# Temperature-jump resistance of a wafer–susceptor gap

**My first attempt below is wrong.** It applies the temperature jump at the susceptor and leaves it out at the wafer, and so it overestimates the conductance of the gap. Its two false equations are labelled W1 and W2.

## Premises and inputs

The susceptor (surface 1, at $x=0$, temperature $T_1$) and the wafer (surface 2, at $x=d$, temperature $T_2$) are parallel planes of unlimited extent. The gas between them is at rest and in a steady state. I count the heat carried by the gas alone, with the flux $q$ positive from susceptor to wafer. With $\Delta T=T_1-T_2>0$, the conductance per unit area is $h=q/\Delta T$ and the resistance is $1/h$. I work to first order in $\Delta T/\bar T$, where $\bar T$ is the mean of the wall temperatures, so all coefficients are evaluated at $\bar T$ and at the pressure $p$.

The gas is ideal, with molecular mass $m$ and a constant heat-capacity ratio $\gamma$. Its viscosity $\mu$ and Prandtl number $\mathrm{Pr}$ are taken as independent of pressure. The thermal conductivity $k$ and my convention for the mean free path $\lambda$ are

$$
k=\frac{\gamma}{\gamma-1}\,\frac{k_B}{m}\,\frac{\mu}{\mathrm{Pr}},
\qquad
\lambda=\frac{\mu}{p}\sqrt{\frac{\pi k_B\bar T}{2m}} .
\tag{1}
$$

Each surface has a thermal accommodation coefficient

$$
a_i=\frac{E_{\rm in}-E_{\rm out}}{E_{\rm in}-E_{\rm wall}},
\qquad 0<a_i\le 1 .
\tag{2}
$$

Here $E_{\rm in}$ and $E_{\rm out}$ are the energy fluxes of the arriving and departing molecules, and $E_{\rm wall}$ is the flux the departing molecules would carry in equilibrium with the wall. One coefficient serves for both translational and internal energy.

The setting is N₂, with $m$ = 28 amu, at $p$ = 100 Pa in a gap of $d$ = 50 µm, with $\bar T$ = 500 K and $\Delta T$ = 10 K. I represent it by a model gas with the assumed values $\gamma$ = 1.4, $\mu$ = 2.5 × 10⁻⁵ Pa s and $\mathrm{Pr}$ = 0.7. For the surfaces I assume $a_1$ = 0.9 and $a_2$ = 0.6. Every number below belongs to this model. Equation (1) gives $k$ = 0.0371 W/(m K) and $\lambda$ = 121 µm, so the Knudsen number $\lambda/d$ is 2.41.

## The attempt (wrong)

In the steady state $q$ is independent of $x$. Fourier's law then gives a linear gas temperature $T(x)$, whose values extrapolated to the walls satisfy

$$
T(0)-T(d)=\frac{q\,d}{k}.
\tag{3}
$$

At the susceptor I use the Smoluchowski jump condition, which I derive further down:

$$
T_1-T(0)=\frac{q\,g_1}{k},
\qquad
g_i=\frac{2-a_i}{a_i}\,\frac{2\gamma}{\gamma+1}\,\frac{\lambda}{\mathrm{Pr}} .
\tag{4}
$$

Now comes the false argument. The heat enters the gas at the susceptor, so I charge the rarefaction resistance there, regard it as paid, and let the gas meet the wafer at the wafer's own temperature:

$$
T(d)=T_2 \qquad \text{(wrong)}.
\tag{W1}
$$

Adding (3) and (4) and using (W1), I get

$$
q_{\rm w}=\frac{k\,\Delta T}{d+g_1},
\qquad
h_{\rm w}=\frac{k}{d+g_1}
\qquad \text{(wrong)}.
\tag{W2}
$$

With $g_1$ = 246 µm, the wrong conductance is 125 W/(m² K) and the wrong flux is 0.125 W/cm².

This formula passes two checks. Since $g_1\propto 1/p$, it tends to $k/d$ at high pressure. At low pressure it tends to $k/g_1$, which is proportional to $p$ and independent of $d$. Neither check tests the coefficient of $p$.

## The symptom

The coefficient $a_2$ is missing from (W2). If I let $a_2\to0$, definition (2) gives $E_{\rm out}=E_{\rm in}$ at the wafer, which then takes up no heat. Yet (W2) goes on delivering the same flux to it.

To make the symptom quantitative, I calculate the collisionless limit directly, without Fourier's law or a jump condition. In a Maxwellian gas the number of molecules crossing unit area per unit time in one direction is

$$
\Gamma=\frac{p}{\sqrt{2\pi m k_B\bar T}} .
$$

Crossing molecules are weighted by their normal velocity. At temperature $T$ their normal motion therefore carries a mean energy $k_BT$, in place of the $k_BT/2$ of a volume average. The tangential and internal energies are unaffected by this weighting. The heat capacity per molecule at constant volume is $k_B/(\gamma-1)$, so the mean energy per crossing molecule is $\varepsilon T$, apart from a constant that cancels, with

$$
\varepsilon=\frac{k_B}{\gamma-1}+\frac{k_B}{2}
=\frac{\gamma+1}{2(\gamma-1)}\,k_B .
\tag{5}
$$

I split the gas into a stream moving towards the wafer ($+$) and a stream moving towards the susceptor ($-$). I define their temperatures $\theta_\pm$ by writing their mean energies per crossing molecule as $\varepsilon\theta_\pm$. With no net mass flow the two streams have the same number flux, and to first order

$$
q=H(\theta_+-\theta_-),
\qquad
H=\Gamma\varepsilon=\frac{\gamma+1}{2(\gamma-1)}\,p\,\sqrt{\frac{k_B}{2\pi m\bar T}} .
\tag{6}
$$

In these variables, definition (2) becomes one rule for each wall:

$$
\begin{aligned}
\theta_+(0)-\theta_-(0)&=a_1\,[T_1-\theta_-(0)],\\
\theta_+(d)-\theta_-(d)&=a_2\,[\theta_+(d)-T_2].
\end{aligned}
\tag{7}
$$

Without collisions, $\theta_+$ and $\theta_-$ do not change across the gap. Equations (6) and (7) give $T_1-\theta_-=q/(a_1H)$ and $\theta_+-T_2=q/(a_2H)$. The left sides add up to $\Delta T+q/H$, so the free-molecular conductance is

$$
h_{\rm fm}=\frac{H}{1/a_1+1/a_2-1}\le H .
\tag{8}
$$

Thus $H$ is the ceiling for a collisionless gap. It is reached when each stream leaves its wall fully accommodated.

To compare (W2) with this ceiling, I combine (1) and (6):

$$
\frac{k}{2H}=\frac{2\gamma}{\gamma+1}\,\frac{\lambda}{\mathrm{Pr}},
\qquad\text{hence}\qquad
\frac{g_i}{k}=\frac1H\left(\frac1{a_i}-\frac12\right).
\tag{9}
$$

The low-pressure limit of my wrong formula is then

$$
h_{\rm w}\to\frac{k}{g_1}=\frac{2a_1}{2-a_1}\,H .
$$

This exceeds the ceiling whenever $a_1>2/3$. For $a_1=1$ it equals $2H$, twice what the molecules can carry between two fully accommodating walls. With my assumed coefficients the wrong limit is 1.64 times $H$, whereas (8) gives 0.562 times $H$. The attempt has the right power of $p$ and an impossible coefficient.

## The faulty line

The fault is (W1). To see what it asserts, I need the stream temperatures in a gas with collisions, and for that I add a closure premise: the molecules arriving at each wall have the first-order Chapman–Enskog distribution of the interior, extrapolated to that wall.

For heat conduction along $x$, this distribution is a local Maxwellian plus a correction that is odd in the velocity component $v_x$. A flux integral contains one more factor of $v_x$, so the correction contributes equally from the two halves of velocity space. Its total number flux is zero, so it changes the number flux of neither stream. Its total energy flux is $q$, so it adds $q/2$ to the energy carried by the forward stream and removes $q/2$ from that carried by the backward stream. Therefore

$$
\theta_\pm(x)=T(x)\pm\frac{q}{2H}.
\tag{10}
$$

At a wall, (10) holds for the arriving stream by the premise, and for the departing stream by the energy balance (6).

If I now impose (W1), molecules reach the wafer at $T_2+q/(2H)$ and leave it at $T_2-q/(2H)$. With the wrong flux, they arrive 6.80 K hotter than the wafer and depart the same amount colder than the wafer. The second rule in (7) then requires

$$
a_2=\frac{q/H}{q/(2H)}=2 .
$$

So (W1) amounts to giving the wafer an accommodation coefficient of 2, outside the range allowed in (2). Equation (4) agrees, since $g_2$ vanishes at $a_2=2$. Even a fully accommodating wafer has a jump distance, equal to 201 µm in this setting. The reason is that $T(d)$ is the mean of the two stream temperatures, and the arriving stream is hotter than the wafer whenever heat flows into it.

## The mended derivation

I insert (10) into both rules of (7). At the susceptor,

$$
\frac qH=a_1\left[T_1-T(0)+\frac{q}{2H}\right]
\quad\Longrightarrow\quad
T_1-T(0)=\frac qH\left(\frac1{a_1}-\frac12\right)=\frac{q\,g_1}{k},
$$

where the last step uses (9). This proves (4). At the wafer,

$$
\frac qH=a_2\left[T(d)+\frac{q}{2H}-T_2\right]
\quad\Longrightarrow\quad
T(d)-T_2=\frac{q\,g_2}{k}.
\tag{11}
$$

Equation (11) replaces (W1). The gas is cooler than the hot wall and warmer than the cold wall, so both jumps use up part of $\Delta T$. Adding (3), (4) and (11) eliminates $T(0)$ and $T(d)$:

$$
\boxed{\,q=\frac{k\,\Delta T}{d+g_1+g_2}\,}
\tag{12}
$$

By (8) and (9), the corresponding resistance is

$$
\frac1h=\frac dk+\frac1H\left(\frac1{a_1}+\frac1{a_2}-1\right)
=\frac dk+\frac1{h_{\rm fm}} .
\tag{13}
$$

The two jump resistances together equal the free-molecular resistance. Because $h_{\rm fm}\propto p$, I can also write

$$
h=\frac kd\,\frac{p}{p+p_*},
\qquad
p_*=\frac{p\,(g_1+g_2)}{d},
$$

where $p_*$ is independent of pressure and equals 1.43 kPa in the setting. For $p\gg p_*$ the flux tends to $k\Delta T/d$. For $p\ll p_*$ it tends to

$$
q=\frac{1}{1/a_1+1/a_2-1}\,\frac{\gamma+1}{2(\gamma-1)}\sqrt{\frac{k_B}{2\pi m\bar T}}\;p\,\Delta T ,
$$

which is proportional to $p$ and independent of $d$.

The symptoms are gone. The low-pressure limit reproduces (8), coefficient included, and I obtained (8) without the closure premise. The flux vanishes if either accommodation coefficient tends to zero, and $h$ is unchanged when I exchange the two surfaces. The premises of (12) are the plane steady gap, the ideal gas at rest, first order in $\Delta T/\bar T$, the wall rule (2) and the closure (10). The values at intermediate Knudsen number, including those of my setting, rest on that closure.

## Size of the error

At 100 Pa the three resistances in series are as follows.

| Part | Equivalent length (µm) | Resistance (cm² K/W) | Temperature drop (K) |
|---|---|---|---|
| Jump at the susceptor | 246 | 66.3 | 3.21 |
| Gas layer | 50 | 13.5 | 0.653 |
| Jump at the wafer | 470 | 126 | 6.13 |
| Total | 765 | 206 | 10 |

The term I dropped is the largest of the three and makes up 61.3 % of the resistance. The mended conductance is $h$ = 48.5 W/(m² K), and the flux is 0.0485 W/cm². As (13) requires, $h$ lies below $h_{\rm fm}$ = 51.9 W/(m² K). The wrong value, 125 W/(m² K), lies above even $H$ = 92.2 W/(m² K).

Dividing (W2) by (12) gives the error in general:

$$
\frac{h_{\rm w}}{h}=1+\frac{g_2}{d+g_1}.
\tag{14}
$$

**In the setting, the attempt overestimates the flux by a factor of 2.59, or by 159 %.** Had I kept the wafer jump and dropped the susceptor jump, the factor would have been 1.47.

If the flux and the susceptor temperature are prescribed, the error appears in the wafer temperature. For the flux that needs a drop of 10 K, (W2) predicts 3.87 K. It puts the wafer too hot by 6.13 K, which is the omitted jump (11).

With the other inputs fixed, the error varies with pressure as follows.

| $p$ (Pa) | Mended $h$ (W/(m² K)) | Wrong $h_{\rm w}$ (W/(m² K)) | $h_{\rm w}/h$ |
|---|---|---|---|
| 10 | 5.15 | 14.8 | 2.87 |
| 100 | 48.5 | 125 | 2.59 |
| 1000 | 305 | 498 | 1.63 |
| 10000 | 649 | 708 | 1.09 |
| 100000 | 732 | 739 | 1.01 |

As $p\to0$, the ratio (14) rises to $1+g_2/g_1$, which is 2 for identical surfaces and 2.91 for my assumed pair. The overestimate falls below 10 % for pressures above 8.90 kPa.

At which pressures does the missing wafer jump matter? The plot shows both conductances against $p$ for $d$ = 50 µm, $\bar T$ = 500 K, $a_1$ = 0.9 and $a_2$ = 0.6: the mended $h$ follows $h_{\rm fm}$ at low pressure and bends over near $p_*$, and the two curves merge only well above $p_*$, where both approach $k/d$. At low pressure the wrong curve has the right slope but lies too high, and below 310 Pa it exceeds even the ceiling $H$.

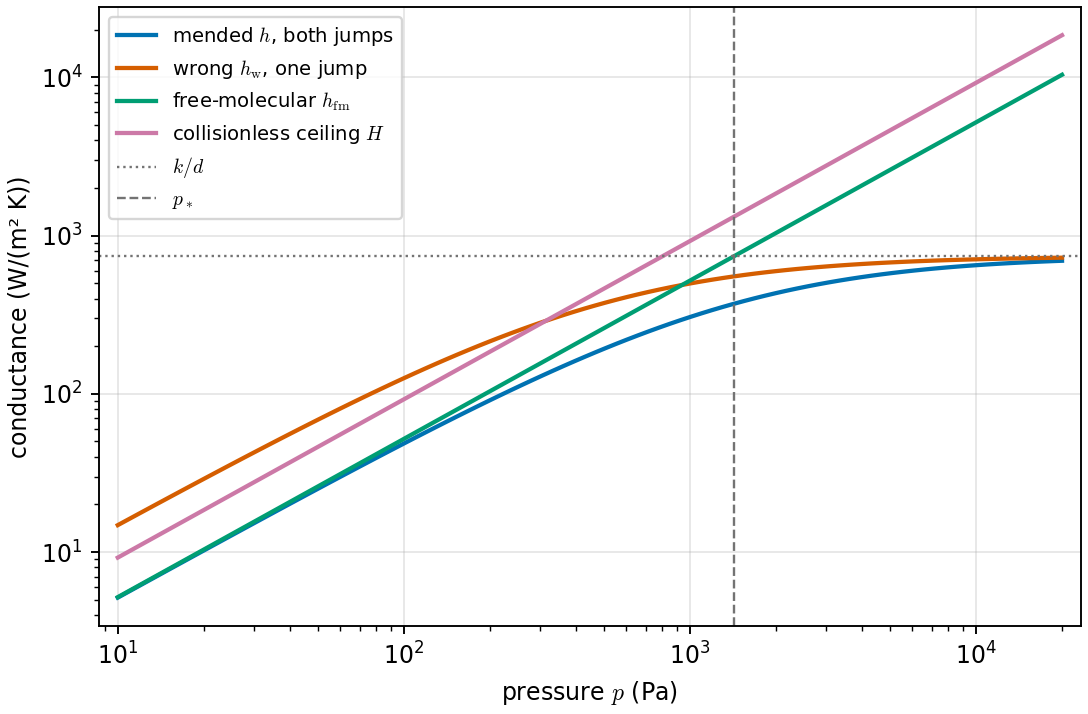

Fitting the pressure dependence would conceal the slip. By (9), formula (W2) coincides with (12) at every pressure if I replace $a_1$ in it by $a_{\rm fit}$, where

$$
\frac1{a_{\rm fit}}=\frac1{a_1}+\frac1{a_2}-\frac12 .
$$

Here that gives $a_{\rm fit}$ = 0.439, smaller than either assumed coefficient. The one-jump formula would then reproduce the whole curve $h(p)$ with an accommodation coefficient that belongs to neither surface.